# Phonon-number splitting of a transmon coupled to one acoustic overtone

## What I want and how I set it up

A transmon couples through a piezoelectric film to an acoustic mode. I want its transition frequency between the two lowest levels when the mode holds $n$ phonons, and above all the change of that frequency per phonon.

My conventions are these. The transmon levels are $|j\rangle$, $j=0,1,2,\dots$, with energies $\hbar\omega_j$ and $\omega_0=0$. I write

$$\omega_q=\omega_{01}=\omega_1,\qquad A=\omega_{12}-\omega_{01},\qquad \omega_2=2\omega_q+A .$$

The acoustic mode has angular frequency $\omega_m$ and lowering operator $a$; its zero-point energy is dropped, since it shifts all levels equally. The detuning is $D=\omega_q-\omega_m$. Both $D$ and $A$ carry signs.

The premises:

1. The piezoelectric energy is bilinear in the transmon's electric field and the strain. The field is proportional to $i(b^\dagger-b)$ and the strain to $a+a^\dagger$. Replacing $b$ by $ib$ turns the first factor into $b+b^\dagger$, so the coupling is $V=\hbar g\,(a+a^\dagger)(b+b^\dagger)$ with real $g$.
2. The operator $b$ has oscillator matrix elements, $\langle j|b|j+1\rangle=\sqrt{j+1}$. The anharmonicity enters through the energies.
3. I first keep the terms that exchange one quantum, $V=\hbar g\,(a^\dagger b+a b^\dagger)$. The other two terms are restored further down.
4. The coupling is weak: $g\sqrt{n+1}\ll|D|$ and $g\sqrt{2n}\ll|D+A|$. No level I use is degenerate, or nearly so, with a level that $V$ reaches in one or two steps. In particular $2D+A$ stays away from zero, because $|0,n\rangle$ and $|2,n-2\rangle$ differ in energy by $\hbar|2D+A|$.
5. Damping is left out of the Hamiltonian. It comes in later as a given decay of the qubit coherence.

## Second-order energies

The uncoupled states $|j,n\rangle$ have energies $\hbar(\omega_j+n\omega_m)$. Since $V$ changes $j$ by one, its diagonal elements vanish and there is no first-order shift. Nondegenerate perturbation theory gives

$$\delta E_{j,n}=\sum_{k\neq (j,n)}\frac{|\langle k|V|j,n\rangle|^2}{E_{j,n}-E_k}.$$

**Transmon in its ground state.** From $|0,n\rangle$ the transmon can absorb a phonon and go to $|1,n-1\rangle$. The matrix element is $\hbar g\sqrt n$, and the denominator is

$$n\omega_m-\omega_q-(n-1)\omega_m=-D$$

in units of $\hbar$. Hence

$$\frac{\delta E_{0,n}}{\hbar}=-\frac{g^2n}{D}.$$

**Transmon in its first excited state.** Now there are two paths.

- Emission to $|0,n+1\rangle$ has matrix element $\hbar g\sqrt{n+1}$ and denominator $\omega_q-\omega_m=D$.
- Absorption to $|2,n-1\rangle$ has matrix element $\hbar g\sqrt2\sqrt n$ and denominator $\omega_q+\omega_m-(2\omega_q+A)=-(D+A)$.

Adding them,

$$\frac{\delta E_{1,n}}{\hbar}=\frac{g^2(n+1)}{D}-\frac{2g^2n}{D+A}.$$

The third level thus shifts the qubit line even though it is never populated at zeroth order.

## The splitting

The transition at fixed phonon number has angular frequency

$$\omega^{(n)}=\omega_q+\frac{\delta E_{1,n}-\delta E_{0,n}}{\hbar}
=\omega_q+\frac{g^2}{D}+n\left(\frac{2g^2}{D}-\frac{2g^2}{D+A}\right).$$

The bracket is the shift per phonon. Over a common denominator,

$$\boxed{\,s=\omega^{(n+1)}-\omega^{(n)}=\frac{2g^2A}{D(D+A)}\,}$$

The term $g^2/D$ is present even at $n=0$; it is the Lamb shift from this mode. Restricted to the two lowest transmon levels, the same energies follow from

$$\frac{H_{\rm eff}}{\hbar}=\left(\omega_m-\frac{g^2}{D}\right)a^\dagger a+|1\rangle\langle1|\left(\omega_q+\frac{g^2}{D}+s\,a^\dagger a\right).$$

With the notation $s=2\chi$, the shift per phonon is $2\chi$. I keep $s$ to avoid factors of two.

### Limits and sign

For $|A|\to\infty$ at fixed $D$, the factor $A/(D+A)$ tends to 1 and

$$s\to\frac{2g^2}{D},$$

the result for a two-level qubit. I can check this without perturbation theory. With two levels, each state $|1,n\rangle$ mixes with $|0,n+1\rangle$ alone. Diagonalizing the two-by-two blocks gives, for $D>0$,

$$\omega^{(n)}=\omega_m+\tfrac12\sqrt{D^2+4g^2(n+1)}+\tfrac12\sqrt{D^2+4g^2n}.$$

Expanded to order $g^2$, this is $\omega_m+D+g^2(2n+1)/D$, so the coefficient of $n$ is $2g^2/D$.

For $A\to0$ at fixed nonzero $D$, the splitting vanishes. The two terms in the bracket then cancel, as they must for two linearly coupled harmonic oscillators: their normal-mode frequencies do not depend on occupation.

For negative $A$ the sign follows from the denominator:

| Detuning | $D(D+A)$ | $s$ |
|---|---|---|
| $D<0$ | positive | negative |
| $0<D<\lvert A\rvert$ | negative | positive |
| $D>\lvert A\rvert$ | positive | negative |

In the middle row the acoustic frequency lies between $\omega_{12}$ and $\omega_{01}$. Both terms in the bracket are then positive, and the qubit line moves upward with increasing $n$.

## A check beyond second order

I want to know how far the first splitting, from $n=0$ to $n=1$, departs from the boxed result. The exchange coupling conserves $N=j+n$, so I can subtract $\hbar\omega_mN$ and treat each $N$ separately.

For $N=1$ the states $|0,1\rangle$ and $|1,0\rangle$ give a block with diagonal elements $0$ and $D$. The sum of its eigenvalues is its trace, $D$. For $N=2$, in the order $|0,2\rangle,|1,1\rangle,|2,0\rangle$, the block is

$$M_2=\begin{pmatrix}0&\sqrt2\,g&0\\ \sqrt2\,g&D&\sqrt2\,g\\0&\sqrt2\,g&2D+A\end{pmatrix}.$$

Let $\lambda$ be the eigenvalue that tends to $D$ as $g\to0$. The first splitting is

$$s_1=\frac{E_{1,1}-E_{0,1}-E_{1,0}+E_{0,0}}{\hbar}=\lambda-D,$$

because $E_{0,0}=0$ and the two middle energies sum to the trace of the $N=1$ block; the subtracted multiples of $\omega_m$ cancel. Eliminating the outer components of the eigenvector gives

$$\lambda-D=\frac{2g^2}{\lambda}+\frac{2g^2}{\lambda-2D-A},$$

or, with $\lambda=D+s_1$,

$$s_1=\frac{2g^2}{D+s_1}-\frac{2g^2}{D+A-s_1}.$$

This equation contains no expansion in $g$. Setting $s_1=0$ on the right recovers $s$. Expanding the right side to first order in $s_1$, and inserting $s$ there, gives the next term:

$$s_1=s\left[1-2g^2\left(\frac1{D^2}+\frac1{(D+A)^2}\right)\right]+O(g^6).$$

The bracket shows that the first correction reduces the magnitude of the splitting, whatever the signs of $D$ and $A$.

## Restoring the terms I dropped

The terms $ab$ and $a^\dagger b^\dagger$ open further intermediate states. None coincides with one used above, so at second order their contributions add. Let $\Sigma=\omega_q+\omega_m$.

- $|0,n\rangle\to|1,n+1\rangle$ contributes $-g^2(n+1)/\Sigma$.
- $|1,n\rangle\to|0,n-1\rangle$ contributes $+g^2n/\Sigma$.
- $|1,n\rangle\to|2,n+1\rangle$ contributes $-2g^2(n+1)/(\Sigma+A)$.

The coefficient of $n$ in the transition frequency therefore gains

$$s_{\rm cr}=\frac{2g^2}{\Sigma}-\frac{2g^2}{\Sigma+A}=\frac{2g^2A}{\Sigma(\Sigma+A)}.$$

It has the form of $s$ with $D$ replaced by $\Sigma$. The ratio $s_{\rm cr}/s=D(D+A)/[\Sigma(\Sigma+A)]$ tells me whether premise 3 is good enough for a given device.

## Other overtones

A plate has many overtones. Suppose that another one, with frequency $\omega_k$ and coupling $g_k$, is in its vacuum state. A transmon in $|0\rangle$ cannot absorb from it. A transmon in $|1\rangle$ can emit into it, which contributes $g_k^2/(\omega_q-\omega_k)$ to the transition frequency. This term does not contain the phonon number $n$ of the chosen mode. So, within the exchange coupling and at second order, empty overtones move the whole set of lines but leave the spacing $s$ unchanged. The condition is $g_k\ll|\omega_q-\omega_k|$ for each of them.

## From energy shifts to separate lines

Let $|j,n\rangle$ now denote the coupled eigenstates, labelled by the bare states they tend to as $g\to0$. I prepare

$$|\psi(0)\rangle=\sum_n c_n\frac{|0,n\rangle+|1,n\rangle}{\sqrt2},\qquad P_n=|c_n|^2 .$$

Each component acquires its own phase $e^{-iE_{j,n}t/\hbar}$. The expectation value of $\sum_n|0,n\rangle\langle1,n|$ is therefore

$$C(t)=\frac12\sum_nP_n\,e^{-i\omega^{(n)}t},\qquad \omega^{(n)}=\omega^{(0)}+ns .$$

Phases between different phonon numbers drop out. If the coherence also decays by a factor $e^{-\gamma t}$ independent of $n$, the spectrum is

$$\mathrm{Re}\int_0^\infty C(t)e^{-\gamma t}e^{i\omega t}\,dt=\frac12\sum_nP_n\frac{\gamma}{\gamma^2+(\omega-\omega^{(n)})^2}.$$

It is a comb of Lorentzians with spacing $|s|$, full width $2\gamma$ and areas proportional to $P_n$. I call the lines resolved when the spacing exceeds the full width, $|s|>2\gamma$. In terms of the coherence time $T_2=1/\gamma$ this reads $T_2>2/|s|$.

For a coherent acoustic state, $P_n=e^{-\bar n}\bar n^n/n!$, and the exponential series gives

$$|C(t)|=\tfrac12\exp[-\bar n(1-\cos st)]$$

without the decay factor. The coherence returns to its initial magnitude at $t=2\pi/|s|$. Halfway there, at $t=\pi/|s|$, successive phonon numbers contribute with alternating sign, so $C$ measures the phonon parity $\sum_n(-1)^nP_n$ up to a known phase.

## Numbers for a sapphire overtone

I take a sapphire plate of thickness $L$ = 420 µm with its $c$ axis along the normal, and an aluminium nitride film as transducer. I neglect the film's effect on the acoustic frequencies and treat both faces as free. Longitudinal standing waves then obey $f_m=mv/(2L)$, with $v=\sqrt{C_{33}/\rho}$ along the $c$ axis.

The hexagonal cell of the corundum structure holds six formula units, so

$$\rho=\frac{6(2m_{\rm Al}+3m_{\rm O})}{(\sqrt3/2)\,a_s^2c_s}.$$

The compiled lattice constants are $a_s$ = 4.7589 Å and $c_s$ = 12.991 Å (Lallet 2009), and the compiled stiffness is $C_{33}$ = 500.9 GPa (Oses 2018). I use these values unchanged at the operating temperature. With atomic masses of 26.98 amu and 16.00 amu they give $\rho$ = 3987 kg/m³ and $v$ = 11.2 km/s. The overtone spacing is 13.3 MHz, and overtone number 450 lies at 6.005 GHz.

For the transmon and its coupling I assume $g/2\pi$ = 0.25 MHz, $D/2\pi$ = 4 MHz and $A/2\pi$ = −200 MHz. The splitting has the dimension of a frequency on both sides, so I can insert these cyclic frequencies directly:

$$\frac{s}{2\pi}=\frac{2(g/2\pi)^2(A/2\pi)}{(D/2\pi)\,[(D+A)/2\pi]} .$$

| Quantity | Value |
|---|---|
| $s/2\pi$, boxed result | 31.9 kHz |
| $2g^2/D$ divided by $2\pi$, two-level qubit | 31.2 kHz |
| $s_1/2\pi$, from the block $M_2$ | 31.6 kHz |
| $s_1/2\pi$, with the next higher overtone included | 31.7 kHz |
| $s_{\rm cr}/2\pi$, from the dropped terms | −0.18 Hz |

For the fourth row I diagonalized the exchange Hamiltonian with two overtones, assuming the same $g$ for both and leaving the second one empty in the labelled states. The chosen detuning is positive and smaller than $|A|$, so the splitting is positive and exceeds the two-level value.

How small can the detuning become before the second-order splitting fails? The plot compares the boxed $s/2\pi$ with $s_1/2\pi$ from the block $M_2$ as $D$ varies, with $g/2\pi$ = 0.25 MHz and $A/2\pi$ = −200 MHz held fixed. The curves nearly coincide at the chosen detuning of 4 MHz and separate towards smaller $D$, until at the left edge, where $D=g$, the boxed result is about twice $s_1$.

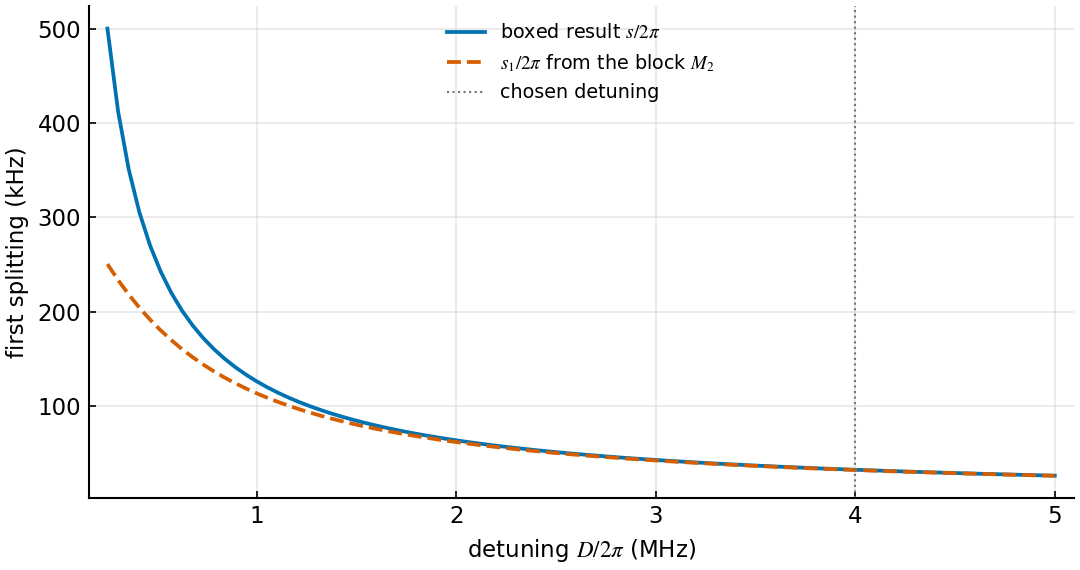

The lines are resolved in the sense above if $T_2$ exceeds 9.98 µs. The coherence revival comes at 31.4 µs and the parity point at 15.7 µs. These are results of the model with its assumed transmon parameters: each phonon in the chosen overtone raises the qubit frequency by $s/2\pi$ = 31.9 kHz at second order.